**Reading the structure factor and mosaic width from a LiF phase plate**

Dear colleague,

Three circular-polarization readings from a mosaic LiF plate are enough to infer its structure factor and mosaic width, and to check the model. The readings below are made up for this exercise and rounded as data are, so the inferred values describe the exercise's plate.

**The problem**

The plate is 1.5 mm thick, with its (200) planes perpendicular to the faces (symmetric Laue geometry), and the wavelength is $\lambda=$ 1.4 Å. The incident beam is linearly polarized at 45° to the diffraction plane. The offset $\Delta=\theta-\theta_B$ is positive when the glancing angle exceeds the Bragg angle.

| $\Delta$ (mrad) | $P_C$ |
|---|---|
| 0.8 | −0.866 |
| 1.2 | −0.614 |
| 2.0 | −0.377 |

The standard uncertainties are 0.002 for each $P_C$, 0.005 mrad for a common angular zero error, and 0.01 mm for the thickness, all independent. As you scanned inward from large offsets, $|P_C|$ rose steadily to the first row. Find the cell structure factor $F$ and the mosaic half-width $w$ from the outer two rows, then test them on the middle one.

**One perfect block**

Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, and $K=2\pi/\lambda$. I take $F_h=F_{-h}=F$ real, so $\chi_h=\chi_{-h}=-r_e\lambda^2F/(\pi V)$. Write $k_0^2=K^2(1+\chi_0+x)$. The two-beam equations are

$$xE_0=C\chi_{-h}E_h,\qquad (x-\alpha)E_h=C\chi_hE_0,$$

with $C=1$ for σ (normal to the diffraction plane), $C=\cos2\theta_B$ for π (in the plane), and

$$\alpha=4\sin\theta_B(\sin\theta-\sin\theta_B)\simeq2\Delta\sin2\theta_B .$$

Hence $x(x-\alpha)=C^2\chi_h^2$. For $(\chi_h/\alpha)^2\ll1$, the root belonging to the transmitted wave is $x\simeq-C^2\chi_h^2/\alpha$. Over a path $t$ it adds a phase $\pi xt/\lambda$. Subtracting π from σ gives

$$\Phi=-\frac{\pi}{2}\,\frac{r_e^2\lambda^3F^2\sin2\theta_B}{\pi^2V^2}\,\frac{t}{\Delta}\equiv-\frac{A}{\Delta}.$$

With equal incident amplitudes in phase, and the convention $P_C=2\,\mathrm{Im}(E_\sigma E_\pi^*)/(|E_\sigma|^2+|E_\pi|^2)$, the result is $P_C=\sin\Phi$.

**Many blocks**

Let the block tilts $u$ lie in the diffraction plane and fill $-w<u<w$ uniformly along each ray, with $w<\Delta$. I neglect rescattering of diffracted waves between blocks. The blocks then share their σ and π axes, so their phases add:

$$\Phi=-\frac{A}{2w}\int_{-w}^{w}\frac{du}{\Delta-u}=-\frac{A}{w}\,\mathrm{artanh}\frac{w}{\Delta}.$$

**Inversion**

This $|\Phi|$ grows continuously from zero as $\Delta$ shrinks. Your steady rise therefore places every phase between $-\pi/2$ and 0, and $\Phi_i=\arcsin P_i$. Label the smallest offset 1 and the largest 2. Then $\Phi_1=$ −1.05 and $\Phi_2=$ −0.387, and $A$ cancels from their ratio:

$$\frac{\Phi_1}{\Phi_2}=\frac{\mathrm{artanh}(w/\Delta_1)}{\mathrm{artanh}(w/\Delta_2)}.$$

To see that the root is unique, put $q=w/\Delta$ and $S(q)=\mathrm{artanh}(q)/q=1+q^2/3+q^4/5+\dots$. Its logarithmic slope is

$$g(q)=\frac{d\ln S}{d\ln q}=\frac{q}{(1-q^2)\,\mathrm{artanh}\,q}-1 .$$

This is the mean exponent of the series, weighted by its positive terms, so it increases with $q$. The ratio therefore increases with $w$, at logarithmic rate $g_1-g_2>0$. Solving gives $w=$ 0.400 mrad, and then $A=$ 0.763 mrad.

Now $t=T/\cos\theta_B$, $V=a^3$ and $2\sin\theta_B=\lambda/d=2\lambda/a$, so

$$F=\frac{1}{r_e\lambda^2}\sqrt{\frac{\pi a^7A}{T}}.$$

With the compiled room-temperature lattice constant $a=$ 4.028 Å ("Compression behavior of lithium fluoride"), $F=$ 30.01 electrons per cubic cell. For the block nearest reflection at $\Delta_1$, $(\chi_h/\alpha)^2=$ 2.4 × 10⁻⁴, which supports the expansion.

**How the errors carry through**

Differentiate $\ln|\Phi_i|=\ln A-\ln\Delta_i+\ln S(w/\Delta_i)$ and collect the data errors on the left:

$$e_i\equiv\frac{\delta P_i}{\Phi_i\cos\Phi_i}+(1+g_i)\frac{\delta\Delta_i}{\Delta_i}=\delta\ln A+g_i\,\delta\ln w .$$

Two such equations give

$$\delta\ln w=\frac{e_1-e_2}{g_1-g_2},\qquad \delta\ln A=\frac{g_1e_2-g_2e_1}{g_1-g_2},$$

and $\delta\ln F=\tfrac12(\delta\ln A-\delta\ln T)$, with $\lambda$ and $a$ held fixed. The zero error enters both $e_i$ with the same $\delta\Delta$, so its two effects must be subtracted before squaring. Independent sources add in quadrature:

| Source | $w$ (%) | $F$ (%) |
|---|---|---|
| $P_C$ readings | 3.6 | 0.32 |
| Angular zero | 2.7 | 0.091 |
| Thickness | 0 | 0.33 |
| Total | 4.5 | 0.47 |

The small difference $g_1-g_2=$ 0.185 amplifies the errors in $w$.

**Answer and check**

Your data give $w=$ 0.400 ± 0.018 mrad and $F=$ 30.01 ± 0.14. For the middle row, which was not used in the inversion, they predict $P_C=$ -0.6137. This agrees with the reading within its standard uncertainty, so the uniform-tilt model passes this test.

Where in the readings does the mosaic width show? The plot compares them with the mosaic curve for $w=$ 0.400 mrad and $A=$ 0.763 mrad, and with the perfect-block curve $P_C=-\sin(A/\Delta)$, whose $A=$ 0.773 mrad is chosen to match the outermost reading. The two curves nearly coincide at large offsets and separate toward small ones, where the readings follow the mosaic curve.

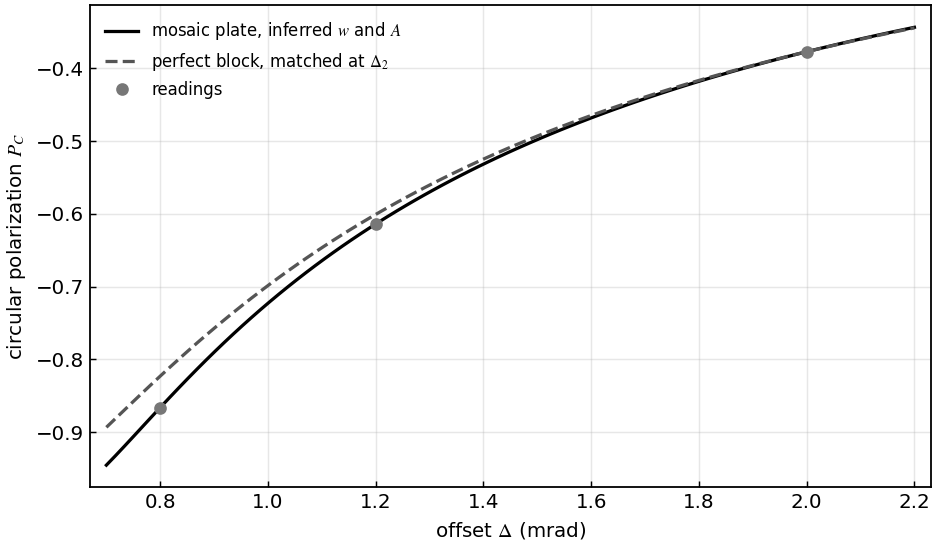

